## Half-selection strengthens a toggle cell

**Statement.** A toggle cell holds two magnetic layers with equal moments $m$, equal in-plane anisotropy fields $H_k$ and a common easy axis. An antiferromagnetic coupling joins them; $H_J$ is the field that would saturate the pair if $H_k$ were zero. One energised write line applies an in-plane field $H$ at 45° to the easy axis. For $H_k\ll H_J$, with $H/H_f$ held fixed, the barrier to coherent reversal is

$$E_b=E_0\sqrt{1+\left(\frac{H}{H_f}\right)^4},\qquad E_0=\mu_0 m H_k,\qquad H_f=\sqrt{H_kH_J}.$$

A single energised line therefore raises the barrier. An equivalent form separates the two contributions:

$$E_b=\mu_0 m\sqrt{H_k^2+\left(\frac{H^2}{H_J}\right)^2}.$$

The anisotropy and the field act like the perpendicular legs of a right triangle, and the barrier is its hypotenuse.

### Proof

Both moments stay in the plane, at angles $\theta_1$ and $\theta_2$ to the easy axis. The energy is

$$\frac{U}{\mu_0 m}=\frac{H_J}{2}\cos(\theta_1-\theta_2)+\frac{H_k}{2}\left(\sin^2\theta_1+\sin^2\theta_2\right)-H\left[\cos\left(\theta_1-\tfrac{\pi}{4}\right)+\cos\left(\theta_2-\tfrac{\pi}{4}\right)\right].$$

Write $\theta_1=\theta+\pi/2-\delta$ and $\theta_2=\theta-\pi/2+\delta$. Here $\delta$ is the canting angle, and $\theta$ is the direction of the net moment when $\delta>0$. With $s=\sin\delta$,

$$\frac{U}{\mu_0 m}=-\frac{H_J}{2}+H_k\cos^2\theta+\left(H_J-H_k\cos2\theta\right)s^2-2Hs\cos\left(\theta-\tfrac{\pi}{4}\right).$$

For $H<H_J-H_k$, minimising over $s$ at fixed $\theta$ gives

$$s=\frac{H\cos(\theta-\pi/4)}{H_J-H_k\cos2\theta},$$

$$\frac{U}{\mu_0 m}=-\frac{H_J}{2}+H_k\cos^2\theta-\frac{H^2\cos^2(\theta-\pi/4)}{H_J-H_k\cos2\theta}.$$

To leading order in $H_k/H_J$ the last denominator is $H_J$. Since $\cos^2(\theta-\pi/4)=(1+\sin2\theta)/2$,

$$\frac{U}{\mu_0 m}=\text{const}+\frac12\left[H_k\cos2\theta-\frac{H^2}{H_J}\sin2\theta\right].$$

The bracket is a sinusoid in $2\theta$ with amplitude $\sqrt{H_k^2+(H^2/H_J)^2}$. Coherent reversal carries $\theta$ to $\theta\pm\pi$, from one minimum over one maximum to an equally deep minimum. The barrier is the difference between maximum and minimum, which is the stated result. ∎

### Question

A model cell at 398 K has the assumed values $m=$ 7 × 10⁻¹⁷ A m², $\mu_0H_k=$ 4 mT and $\mu_0H_J=$ 100 mT. An energised line gives $\mu_0H=$ 16 mT. How does the stability factor $\Delta=E_b/k_BT$ respond to each of these changes, with all other parameters held fixed?

- **A.** The line is switched on.
- **B.** The current in the energised line is reversed.
- **C.** With the line on, $H_k$ is reduced by 20 %.
- **D.** With the line on, $H_J$ is reduced by 20 %.
- **E.** With the line on, the cell is heated to 418 K.

### Prediction by reasoning

**A: up.** The field adds a second leg, 0.640 times as long as the anisotropy leg. A hypotenuse is shorter than the sum of its legs, so $\Delta$ rises by less than 64 %.

**B: no change.** The field enters through $H^2$. Reversing it reverses the canting and leaves the barrier as it was.

**C: down, by less than 20 %.** The anisotropy leg shrinks in proportion to $H_k$, but the field leg $H^2/H_J$ does not contain $H_k$.

**D: up.** A more weakly coupled pair cants further and gains more energy from the field. The field leg grows by the factor 1.25, while the anisotropy leg stays fixed. The rise is therefore less than 25 %. With the line off, the same change would leave $\Delta$ unaltered.

**E: down.** The barrier is fixed because $m$, $H_k$ and $H_J$ are held fixed, so $\Delta$ falls as $1/T$.

### Calculation

The flop field is $\mu_0H_f=$ 20 mT, and $E_0=$ 1.75 eV. The fourth and fifth columns give the relative change of $\Delta$: first from the stated result, then from the energy that keeps the full denominator $H_J-H_k\cos2\theta$.

| Change | $\Delta$ before | $\Delta$ after | Stated result | Full denominator |
|---|---|---|---|---|
| A: line on | 51.0 | 60.5 | +18.7 % | +16.6 % |
| B: current reversed | 60.5 | 60.5 | 0 | 0 |
| C: lower $H_k$ | 60.5 | 52.2 | −13.7 % | −13.5 % |
| D: lower $H_J$ | 60.5 | 65.3 | +7.86 % | +7.22 % |
| E: hotter cell | 60.5 | 57.6 | −4.78 % | −4.78 % |

Both calculations confirm every predicted sign and bound. In this model, reduced anisotropy weakens the half-selected cell, whereas reduced coupling strengthens it.

Lowering $H_J$ leaves $\Delta$ unchanged at zero field and raises it increasingly as the field grows, whereas lowering $H_k$ reduces it over the whole range shown. The curves give the stated result against $\mu_0H$ at 398 K with $m=$ 7 × 10⁻¹⁷ A m², for the model cell with $\mu_0H_k=$ 4 mT and $\mu_0H_J=$ 100 mT and for the same cell with one of these two fields reduced by 20 %. The vertical line marks the field of the energised line, 16 mT.

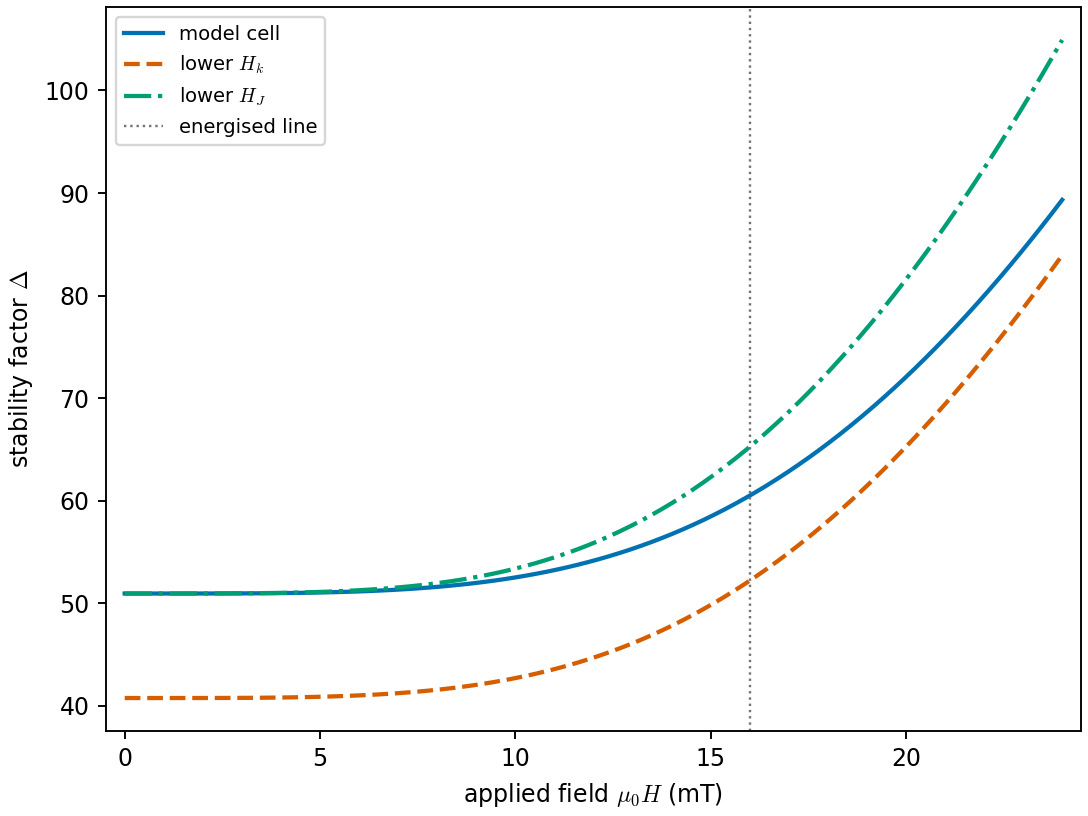

